# Friedel's rectangular d band: cohesion, radius, bulk modulus, and the dip at Cr and Mn

## 1. Premises and conventions

Energies are per atom, at zero temperature, on a static lattice.

- **Electron count.** Each atom brings $N$ d electrons, $0<N<10$, and one sp electron. $N$ does not change when the solid is compressed.
- **Band.** The five d orbitals form a band of width $W$ centred on the atomic level $\varepsilon_d$. Its density of states, both spins together, is constant:
$$g(\varepsilon)=\frac{10}{W},\qquad |\varepsilon-\varepsilon_d|<\frac W2 .$$
- **Radius.** $R$ is the radius of a sphere with the volume per atom, $V=4\pi R^3/3$. The crystal structure is fixed, so all interatomic distances are proportional to $R$.
- **Hopping.** Hopping joins nearest neighbours alone. Every hopping matrix element varies as $e^{-qR}$, $q>0$.
- **Repulsion.** All other dependence of the energy on $R$ is a repulsion $\Phi(R)\propto e^{-pR}$ with $p>q$. Its prefactor and $p$, $q$ are the same along the series.
- **Energy zero.** Separated atoms with configuration d$^N$s$^1$ and no spin moment have energy zero.

Sections 2 to 5 treat electrons without a moment. Section 6 adds exchange.

## 2. Band energy

The band holds 10 electrons over the width $W$, so $N$ electrons fill the fraction $N/10$. The Fermi level is
$$\varepsilon_F=\varepsilon_d-\frac W2+\frac{N}{10}W .$$

The band energy relative to $N$ electrons at the atomic level, with $x=\varepsilon-\varepsilon_d$, is
$$U=\int_{-W/2}^{\varepsilon_F-\varepsilon_d}\frac{10}{W}\,x\,dx
=\frac5W\left[\left(\frac{NW}{10}-\frac W2\right)^2-\frac{W^2}{4}\right].$$

Expand the square. The terms $W^2/4$ cancel:
$$U=5W\left(\frac{N^2}{100}-\frac{N}{10}\right)
=-\frac{W}{20}\,N(10-N).$$

Consequences:

- $U<0$ for a partly filled band, and $U=0$ for an empty or full one.
- $U$ is unchanged by $N\to10-N$.
- At fixed $W$, $|U|$ is largest at $N=5$, where $|U|=5W/4$.

## 3. Why the width follows the hopping

Let $t_{ij}$ be the $5\times5$ hopping matrix between atoms $i$ and $j$. The second moment of the band about $\varepsilon_d$, averaged over the five orbitals of atom $i$, counts one hop out and one hop back:
$$\mu_2=\frac15\sum_{j\ne i}\mathrm{Tr}\,\bigl(t_{ij}t_{ij}^\dagger\bigr).$$

The normalised rectangle has the second moment
$$\frac1W\int_{-W/2}^{W/2}x^2\,dx=\frac{W^2}{12}.$$

Choose $W$ so that the two agree: $W=\sqrt{12\mu_2}$. Each $t_{ij}$ carries the factor $e^{-qR}$, so $\mu_2\propto e^{-2qR}$ and
$$W(R)\propto e^{-qR}.$$

Since $N$ is fixed, $|U|$ is proportional to $W$ and has the same exponential.

## 4. Equilibrium and cohesion

The energy of the solid is
$$E(R)=\Phi(R)-|U(R)| .$$

Each exponential reproduces itself on differentiation:
$$E'(R)=-p\,\Phi+q\,|U|,\qquad E''(R)=p^2\Phi-q^2|U| .$$

**Pressure.** With $dV/dR=4\pi R^2$,
$$P=-\frac{dE}{dV}=\frac{1}{4\pi R^2}\bigl(p\,\Phi-q\,|U|\bigr).$$
Repulsion pushes outward, the band pulls inward.

**Equilibrium.** $P=0$ at $R=R_0$ gives
$$\Phi_0=\frac qp\,|U_0| .$$
The subscript 0 marks values at $R_0$. The ratio $p\Phi/(q|U|)\propto e^{-(p-q)R}$ falls steadily with $R$. So $E'$ changes sign once, from negative to positive, and $R_0$ is the minimum.

**Binding energy.** Insert $\Phi_0$:
$$\boxed{E_b\equiv-E(R_0)=\left(1-\frac qp\right)|U_0|
=\left(1-\frac qp\right)\frac{W_0N(10-N)}{20}}$$

$E_b$ is the cohesive energy against atoms without a moment. The repulsion takes back the fraction $q/p$ of the band energy.

## 5. Bulk modulus and trends along the series

**Bulk modulus.** By definition $B=-V\,dP/dV=V\,d^2E/dV^2$. The chain rule gives
$$\frac{d^2E}{dV^2}=E''\left(\frac{dR}{dV}\right)^2+E'\,\frac{d^2R}{dV^2}.$$

At $R_0$ the second term vanishes because $E'=0$. With $dR/dV=1/(4\pi R^2)$, which equals $R_0/(3V_0)$ at $R_0$,
$$B=\frac{R_0^2}{9V_0}\,E''(R_0).$$

The equilibrium condition turns $p^2\Phi_0$ into $pq|U_0|$:
$$E''(R_0)=(pq-q^2)|U_0|=pq\left(1-\frac qp\right)|U_0|=pq\,E_b .$$

Hence
$$\boxed{B=\frac{p\,q\,R_0^2\,E_b}{9V_0}=\frac{p\,q\,E_b}{12\pi R_0}}$$
where the second form uses $V_0=4\pi R_0^3/3$.

**Radius.** Let $R_5$ and $W_5$ be the equilibrium radius and width at $N=5$. Define
$$f=\frac{N(10-N)}{25},\qquad 0<f\le1 .$$

Then
$$|U|=\frac54W_5\,f\,e^{-q(R-R_5)},\qquad
\Phi=\frac qp\,\frac54W_5\,e^{-p(R-R_5)} .$$

The prefactor of $\Phi$ follows from the equilibrium condition at $N=5$, where $f=1$. It is common to the series by premise. For general $N$, $p\Phi_0=q|U_0|$ becomes
$$e^{-(p-q)(R_0-R_5)}=f,$$
$$\boxed{R_0=R_5-\frac{\ln f}{p-q}}$$

Since $\ln f\le0$, the radius is smallest at $N=5$.

**Width and binding.** Insert $R_0$ into $W$ and $|U|$:
$$W_0=W_5\,f^{\,q/(p-q)},\qquad
E_b=E_5\,f^{\,p/(p-q)},\qquad
E_5=\frac54\left(1-\frac qp\right)W_5 .$$

The exponent $p/(p-q)$ exceeds 1. Therefore $E_b\le E_5f$: relaxation of the radius makes the hump narrower than the parabola found at fixed width.

At $N=5$ the binding energy is largest and the radius smallest. By the formula for $B$, the bulk modulus is largest there too.

## 6. Exchange: the deviation at Cr and Mn

**Further premises.** A d-shell moment $m=n_\uparrow-n_\downarrow$, in units of electrons, lowers the energy by $Im^2/4$, $I>0$. The same $I$ holds in atom and solid. A moment in the solid is uniform. The free atom may choose between d$^N$s$^1$ and d$^{N-1}$s$^2$, which have equal energy apart from the d-shell exchange term. No other atomic configuration is admitted.

### The solid

Each spin has the density of states $5/W$ and holds $n_\sigma$ electrons. Its band is filled up to $-W/2+Wn_\sigma/5$, measured from $\varepsilon_d$. The integral of Section 2, done for one spin, gives
$$U_\sigma=-\frac{W}{10}\,n_\sigma(5-n_\sigma).$$

With $n_{\uparrow,\downarrow}=(N\pm m)/2$ one has $n_\uparrow^2+n_\downarrow^2=(N^2+m^2)/2$, so
$$U_\uparrow+U_\downarrow=-\frac{W}{20}N(10-N)+\frac{W}{20}m^2 .$$

Add exchange. The energy change caused by the moment at fixed $R$ is
$$\Delta E=\left(\frac W{20}-\frac I4\right)m^2 .$$

For $W>5I$ it is positive for every $m\neq0$. This is the condition $I\cdot(5/W)<1$, Stoner's criterion for no uniform moment. The mixed derivative with respect to $R$ and $m$ vanishes at $m=0$. So if $W_0>5I$, the state $(R_0,\,m=0)$ is a local minimum in both variables, and Sections 4 and 5 describe that solid unchanged.

### The atom

All d levels of the atom coincide, so polarisation costs no band energy. The atom takes the largest moment it can. A shell with $n$ electrons in five orbitals allows at most $\min(n,10-n)$.

- For $N\le5$: d$^N$s$^1$ gives $m=N$, and d$^{N-1}$s$^2$ gives $N-1$. The first wins.
- For $N\ge6$: d$^N$s$^1$ gives $10-N$, and d$^{N-1}$s$^2$ gives $11-N$. The second wins.

For integer $N$ from 1 to 9 both cases read
$$m_a=\min(N,\,11-N).$$

The separated atom thus lies at $-Im_a^2/4$, and the cohesive energy is
$$\boxed{E_{\rm coh}=-\frac{I m_a^2}{4}-E(R_0)=E_b-\frac{I m_a^2}{4}}$$

### Which elements dip

The electrons of the argon shells are counted as core and one further electron as sp. This assigns $N=4,5,6,7$ to V, Cr, Mn, Fe. The atomic moments are $m_a=4,5,5,4$. Cr and Mn both lose $5^2I/4$. V and Fe both lose $4^2I/4$.

Compare the four:

- Cr and Mn have the same loss, and Cr has the larger $f$. So Cr is the higher of the pair.
- V and Fe have the same loss, and Fe has the smaller $f$. So Fe is the lower of the neighbours.

Both members of the pair lie below both neighbours if and only if Cr lies below Fe. With $f_7$ the value of $f$ at $N=7$, this condition reads
$$E_5\left[1-f_7^{\,p/(p-q)}\right]<\frac{9I}{4}.$$

### What does not dip

The atomic term does not depend on $R$. It drops out of $P$ and $B$. The bulk modulus therefore contains $E_b$, not the reduced cohesive energy:
$$B=\frac{pqR_0^2}{9V_0}\left(E_{\rm coh}+\frac{I m_a^2}{4}\right).$$

Radius and bulk modulus keep their extrema at $N=5$.

## 7. Numerical illustration: a model series

The element symbols below label the electron counts of a model series. All parameters are assumed:

- width at $N=5$: $W_5=$ 7 eV
- radius at $N=5$: $R_5=$ 1.4 Å
- decay constants: $q=$ 1.5 Å$^{-1}$ and $p=$ 6 Å$^{-1}$
- exchange parameter: $I=$ 0.7 eV

**Mn step by step.** Here $N=6$, $f=$ 0.96, $m_a=5$.

1. Radius: $R_0=R_5-\ln f/(p-q)=$ 1.409 Å.
2. Width: $W_0=W_5f^{q/(p-q)}=$ 6.91 eV.
3. Band energy: $|U_0|=W_0N(10-N)/20=$ 8.29 eV.
4. Repulsion: $\Phi_0=(q/p)|U_0|=$ 2.07 eV.
5. Binding energy: $E_b=|U_0|-\Phi_0=$ 6.21 eV.
6. Atomic exchange: $Im_a^2/4=$ 4.38 eV.
7. Cohesive energy: $E_{\rm coh}=$ 1.84 eV.
8. Bulk modulus: $B=pqE_b/(12\pi R_0)=$ 169 GPa.

**The series.** The same formulas give:

| Count of | $N$ | $m_a$ | $R_0$ (Å) | $E_b$ (eV) | $E_{\rm coh}$ (eV) | $B$ (GPa) |
|---|---|---|---|---|---|---|
| Ti | 3 | 3 | 1.44 | 5.20 | 3.63 | 138 |
| V | 4 | 4 | 1.41 | 6.21 | 3.41 | 169 |
| Cr | 5 | 5 | 1.40 | 6.56 | 2.19 | 179 |
| Mn | 6 | 5 | 1.41 | 6.21 | 1.84 | 169 |
| Fe | 7 | 4 | 1.44 | 5.20 | 2.40 | 138 |
| Co | 8 | 3 | 1.50 | 3.62 | 2.04 | 92.3 |

**Moment in the solid.** Among these counts $f$, and with it $W_0$, is smallest at $N=8$. There $W_0=$ 6.03 eV, above $5I=$ 3.50 eV. All six model solids are stable against a small uniform moment.

**Dip condition.** The binding energies of the Cr and Fe counts differ by 1.36 eV. This is less than $9I/4=$ 1.57 eV. The condition of Section 6 holds, and $E_{\rm coh}$ at Cr and Mn lies below its values at both V and Fe.

The plot below shows $E_b$ as a smooth function of $N$ and $E_{\rm coh}$ at the six integer counts, with $W_5=$ 7 eV, $q=$ 1.5 Å$^{-1}$, $p=$ 6 Å$^{-1}$ and $I=$ 0.7 eV held fixed. The binding energy forms a single hump with its top at $N=5$, while the cohesive energy drops at $N=5$ and 6 below both neighbours. The vertical distance from each point to the curve is the atomic exchange energy $Im_a^2/4$, which is largest for this pair.

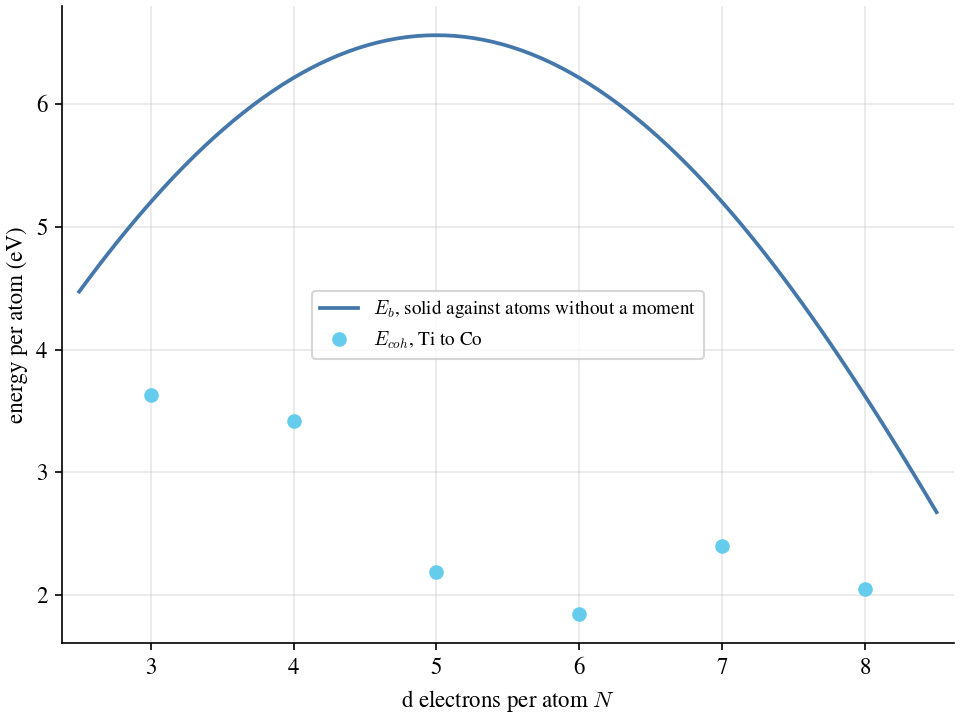

In the model the dip comes from the exchange energy of the free atoms. The binding energy $E_b$ of the solid still peaks at Cr, where the half-filled band gives the smallest radius and the largest bulk modulus.